# Accumulated half-select disturbances in a drowsy SRAM cell

**Lecturer:** Take a cell in drowsy standby, with its supply held at a lowered value throughout. Its internal nodes have voltages $V_Q$ and $V_{\bar Q}$, and $u=V_Q-V_{\bar Q}$. The stored state is $u=U$, the opposite state $u=-U$. I use a piecewise-linear model of the hold dynamics:

$$\frac{du}{dt}=-\frac{u-U}{\tau}\quad(u>0),\qquad \frac{du}{dt}=-\frac{u+U}{\tau}\quad(u<0).$$

The basins meet on the straight line $V_Q=V_{\bar Q}$, that is, at $u=0$.

**Student:** Where does the disturbance enter?

**Lecturer:** A half-select pulse opens the access transistors although the cell's column is not being accessed. In the model, each pulse lowers $u$ by a fixed amount $d>0$ in a time that I set to zero. Define the displacement towards the other state as $x=U-u$. As long as $x$ is below the edge value $x_s=U$,

$$\frac{dx}{dt}=-\frac{x}{\tau}\ \text{ between pulses},\qquad x\to x+d\ \text{ at a pulse}.$$

Pulses arrive with period $P$, and the cell starts at rest, $x=0$. "Reached" means $x\ge x_s$. I take $x_s>d$, so that one pulse on a cell at rest does not reach the edge.

**Student:** So what is the claim?

**Lecturer:** The displacement just after a pulse tends to

$$A=\frac{d}{1-e^{-P/\tau}},$$

provided the edge is not reached first. The edge is never reached if

$$P>P^*,\qquad P^*=-\tau\ln\!\left(1-\frac{d}{x_s}\right).$$

**Student:** The linear law stops at the edge. How can you speak of a limit that may lie beyond it?

**Lecturer:** I extend $dx/dt=-x/\tau$ to all $x\ge 0$. The extended displacement and that of the cell agree until the edge is first reached. Hence the cell reaches its edge exactly when the extended displacement does, and I can study the extended one.

## First derivation: from pulse to pulse

**Lecturer:** Let $x_n$ be the displacement just after pulse $n$, with $x_0=0$ for the cell at rest. During one period the displacement shrinks by the factor $r=e^{-P/\tau}$, where $0<r<1$. Then the next pulse adds $d$:

$$x_n=r\,x_{n-1}+d.$$

For $n=1$ this gives $x_1=d$, as it should.

**Student:** You could guess the limit by setting $x_n=x_{n-1}$. But a fixed point need not attract anything.

**Lecturer:** So let us prove that it does. The fixed point satisfies $A=rA+d$, hence $A=d/(1-r)$. Subtract this equation from the recursion:

$$x_n-A=r\,(x_{n-1}-A).$$

The distance to $A$ is multiplied by $r$ at every step. Starting from $x_0-A=-A$, we get $x_n-A=-A\,r^n$, or

$$x_n=A\,(1-r^n)=d\,\frac{1-r^n}{1-r}.$$

Since $r^n\to0$, the sequence tends to $A$.

**Student:** A limit below the edge doesn't stop an earlier member of the sequence from crossing it.

**Lecturer:** Here it does, because $r^n$ falls with $n$. The $x_n$ therefore rise towards $A$, and each of them is smaller than $A$. Between pulses $x$ decays, so the values just after the pulses are the largest ones. Two cases remain:

- If $A\le x_s$, then $x_n<A\le x_s$ for every $n$, and the edge is never reached.
- If $A>x_s$, then some $x_n$ exceeds $x_s$, because the sequence comes as close to $A$ as we like.

**Student:** Now turn $A\le x_s$ into a condition on the period.

**Lecturer:** Both $1-r$ and $x_s$ are positive, so

$$\frac{d}{1-r}\le x_s\iff 1-r\ge\frac{d}{x_s}\iff e^{-P/\tau}\le 1-\frac{d}{x_s}.$$

The right-hand side is positive because $x_s>d$. The logarithm is increasing, and multiplication by $-\tau$ reverses the inequality:

$$P\ge-\tau\ln\!\left(1-\frac{d}{x_s}\right)=P^*.$$

**Student:** You claimed $P>P^*$, and now you have $P\ge P^*$.

**Lecturer:** The strict condition is sufficient, and equality is also safe in this model. At $P=P^*$ we have $A=x_s$ and $x_n=x_s(1-r^n)<x_s$. The displacement approaches the edge without reaching it, so the remaining distance $x_sr^n$ tends to zero. With $P>P^*$ a fixed distance $x_s-A>0$ remains.

## Second derivation: the spectrum of the periodic response

**Student:** I would like a derivation that doesn't follow the pulses one by one.

**Lecturer:** Then look for a response $y(t)$ that repeats with period $P$. It obeys $dy/dt=-y/\tau$ between pulses and jumps by $d$ at $t=0,\pm P,\pm2P,\dots$

**Student:** Does such a response exist?

**Lecturer:** Let it start a gap at a value $Y$. During the gap it loses an amount proportional to $Y$, with a positive factor. As $Y$ runs from zero upwards, this loss runs continuously from zero to arbitrarily large values. So for some $Y$ it equals $d$, and the next jump restores $Y$.

**Student:** Solving that balance for $Y$ would give the fixed point of the first derivation.

**Lecturer:** Yes, so I take existence from it and obtain the size of $Y$ from the Fourier coefficients. Let $\omega_m=2\pi m/P$ for integer $m$, and use the convention

$$y(t)=\sum_{m=-\infty}^{\infty}c_m e^{i\omega_m t},\qquad c_m=\frac1P\int_0^P y(t)\,e^{-i\omega_m t}\,dt.$$

Multiply $dy/dt=-y/\tau$ by $e^{-i\omega_m t}$ and integrate over the gap from $0^+$ to $P^-$. Integration by parts on the left gives

$$\bigl[y(P^-)-y(0^+)\bigr]+i\omega_m P c_m=-\frac{P}{\tau}c_m,$$

where $e^{-i\omega_m P}=1$ was used. The bracket is the loss during the gap, $-d$. Hence

$$c_m=\frac{d\tau}{P}\,\frac{1}{1+i\omega_m\tau}.$$

**Student:** The peak sits at the jump. What does a Fourier series do there?

**Lecturer:** The function $y$ is piecewise smooth. By Dirichlet's theorem, the symmetric partial sums converge at a jump to the mean of the two one-sided values. Those values are $Y$ just after the pulse and $Y-d$ just before it, so the sum at $t=0$ is $Y-d/2$. Pair the terms $m$ and $-m$; their imaginary parts cancel:

$$Y-\frac d2=\frac{d\tau}{P}\left[1+\sum_{m=1}^{\infty}\frac{2}{1+\omega_m^2\tau^2}\right].$$

Now put $z=P/(2\tau)$. Then $\omega_m\tau=\pi m/z$ and $d\tau/P=d/(2z)$, so

$$Y-\frac d2=\frac d2\left[\frac1z+\sum_{m=1}^{\infty}\frac{2z}{z^2+\pi^2m^2}\right]=\frac d2\coth z.$$

The last step is the Mittag-Leffler expansion of the hyperbolic cotangent, valid for real $z\neq0$.

**Student:** That doesn't look like your $A$.

**Lecturer:** Write the cotangent in exponentials:

$$Y=\frac d2(\coth z+1)=\frac d2\cdot\frac{2e^{z}}{e^{z}-e^{-z}}=\frac{d}{1-e^{-2z}}=\frac{d}{1-e^{-P/\tau}}.$$

So $Y=A$.

**Student:** But $y$ has been pulsed forever. My cell starts at rest.

**Lecturer:** Let the first pulse act at $t=0$, and compare the cell's $x(t)$ with $y(t)$. Both jump by $d$ at the same instants, so $x-y$ has no jumps from then on. Both obey the same linear equation, so $x-y$ decays exponentially. Just before the first pulse $x=0$ and $y=Y-d$. Therefore

$$x(t)=y(t)-(Y-d)\,e^{-t/\tau}\qquad(t\ge0).$$

The value $Y-d$ is what remains of $Y$ after a finite exponential decay, so it is positive. Thus $x(t)$ lies below $y(t)$ and approaches it. The peaks of $x$ tend to $Y$ from below. The edge is never reached if $Y\le x_s$, and it is reached eventually if $Y>x_s$.

**Student:** Can you get the period without going back to the earlier algebra?

**Lecturer:** Use the cotangent form. The condition $Y\le x_s$ reads

$$\coth\frac{P}{2\tau}\le\frac{2x_s-d}{d}\iff\tanh\frac{P}{2\tau}\ge\frac{d}{2x_s-d}.$$

Both sides of the first inequality are positive, so taking reciprocals reverses it. Since $x_s>d$, the last fraction lies between 0 and 1. With $\operatorname{artanh}q=\tfrac12\ln\frac{1+q}{1-q}$,

$$P\ge2\tau\operatorname{artanh}\frac{d}{2x_s-d}=\tau\ln\frac{2x_s}{2x_s-2d}=-\tau\ln\!\left(1-\frac d{x_s}\right).$$

This is $P^*$ again.

## A drowsy cell in numbers

**Student:** Put numbers in, and show me what the lowered supply does.

**Lecturer:** For the model cell I assume a drowsy supply of 0.4 V, with hold levels at the rails, so $x_s=U$ equals the supply. I also assume $d=$ 0.16 V and $\tau=$ 2 ns. The critical period is then $P^*=$ 1.02 ns. Compare two given pulse periods:

| Period (ns) | Retained fraction $r$ | Mean of $y$ (V) | Limit $A$ (V) | Edge at 0.4 V |
|---|---|---|---|---|
| 1.5 | 0.472 | 0.213 | 0.303 | never reached |
| 0.9 | 0.638 | 0.356 | 0.442 | reached |

The mean is the coefficient $c_0=d\tau/P$.

**Student:** In the second row the mean is below the edge. Why isn't the cell safe?

**Lecturer:** Because the peak decides, and the peak limit $A$ is above the edge. The mean also contains the lower values during the decay.

The peak limit $A$ meets the edge at a longer period than the mean does. Both are plotted here against the pulse period $P$, with $d=$ 0.16 V, $\tau=$ 2 ns and $x_s=$ 0.4 V held fixed. Between the two crossings, at 0.80 ns and $P^*=$ 1.02 ns, the mean lies below the edge and yet the cell reaches it.

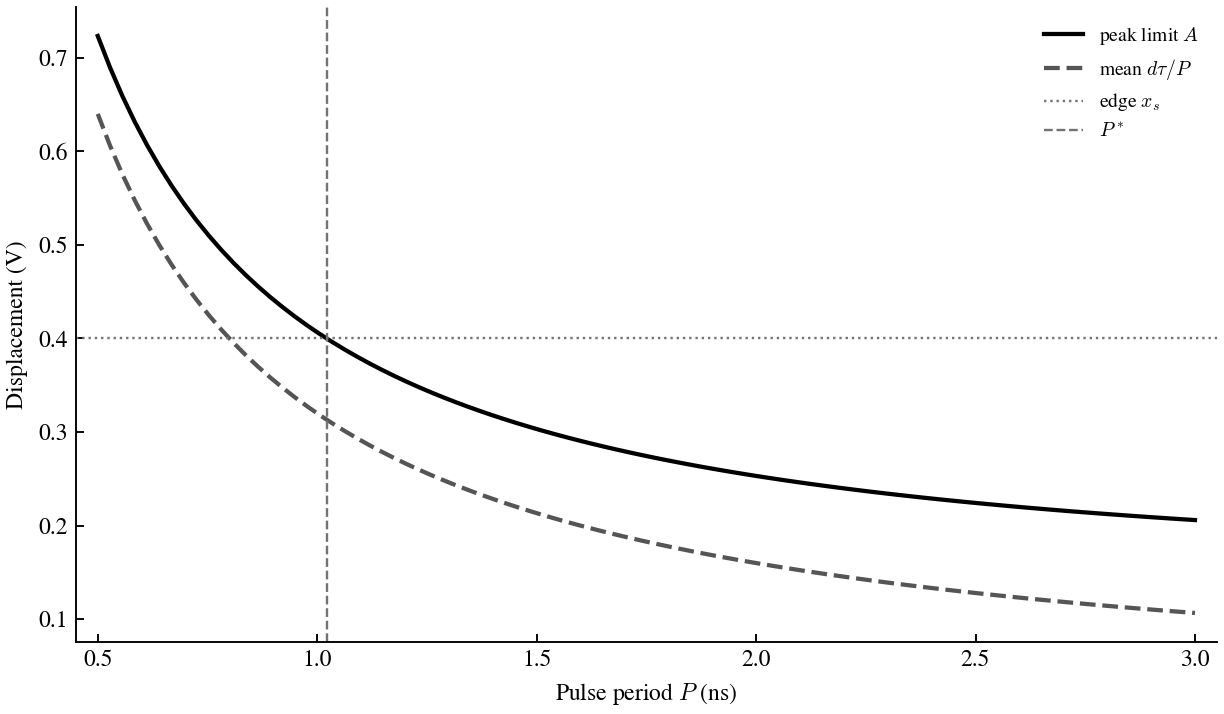

**Student:** How many pulses does that cell survive?

**Lecturer:** Set $x_n\ge x_s$ in the formula for $x_n$. This gives $r^n\le1-x_s/A$, and since $\ln r=-P/\tau$,

$$n\ge-\frac{\tau}{P}\ln\!\left(1-\frac{x_s}{A}\right).$$

The smallest integer that satisfies this is 6. The displacement is 0.395 V after the pulse before it and 0.412 V after this pulse. The cell has then crossed into the other basin. If no further pulse comes, it relaxes to the opposite state.

**Student:** And the supply?

**Lecturer:** Keep $d$ and $\tau$ fixed and change $x_s$:

$$\frac{\partial P^*}{\partial x_s}=-\frac{\tau d}{x_s(x_s-d)}<0.$$

A lower supply brings the edge closer and lengthens the critical period. For an assumed full supply of 0.8 V, with the same $d$ and $\tau$, the model gives $P^*=$ 0.446 ns. At fixed $d/x_s$, $P^*$ is proportional to $\tau$, so a longer relaxation time in standby would lengthen it further.

## What each route assumes

**Student:** If both routes use the same model, what does the second one add?

**Lecturer:** They share the cell at rest, the pulses of size $d$ with period $P$, the linear relaxation below the edge, and $x_s>d$. They use these premises differently.

The first route needs the map from one pulse to the next: a retained fraction $r$ and an added $d$. It also needs $x$ not to rise between pulses. The exponential enters when $r$ is written as $e^{-P/\tau}$.

**Student:** Suppose the pulses are irregular, or the relaxation isn't exactly linear.

**Lecturer:** The safety half of the first route survives if the premises become bounds. Let each pulse add between zero and $d$. Let each gap leave at most the fraction $r$ of any displacement below $x_s$, with no rise during the gap and no negative displacement. Call the new peaks $\tilde x_n$, with $\tilde x_0=0$. If $\tilde x_{n-1}\le x_{n-1}<x_s$, then

$$\tilde x_n\le r\,\tilde x_{n-1}+d\le r\,x_{n-1}+d=x_n.$$

For $A\le x_s$ we also have $x_n<x_s$, so the induction continues and the edge is never reached. With exponential relaxation, gaps of at least $P$ satisfy the premise on $r$.

**Student:** Does the converse survive too?

**Lecturer:** It doesn't follow from these bounds. They allow pulses that add nothing, and then the cell stays at rest even if $A>x_s$.

**Student:** And the second route?

**Lecturer:** It uses the differential equation at every instant of the gap, equal pulses and equal spacing. Linearity is needed when $y$ is subtracted from $x$. Periodicity is needed for the Fourier coefficients. The route also relies on Dirichlet's theorem at the jump and on the expansion of $\coth z$. In return it gives the spectrum of the disturbance, including its mean $d\tau/P$.

**Student:** Both routes give the pulse zero width. What if it lasts a time $w<P$?

**Lecturer:** Suppose that $x$ rises steadily during the pulse and that the net addition is still $d$. Then free relaxation lasts $P-w$, and the first route holds with $r=e^{-(P-w)/\tau}$. The edge is never reached if $P-w\ge P^*$, so the critical period becomes $w+P^*$.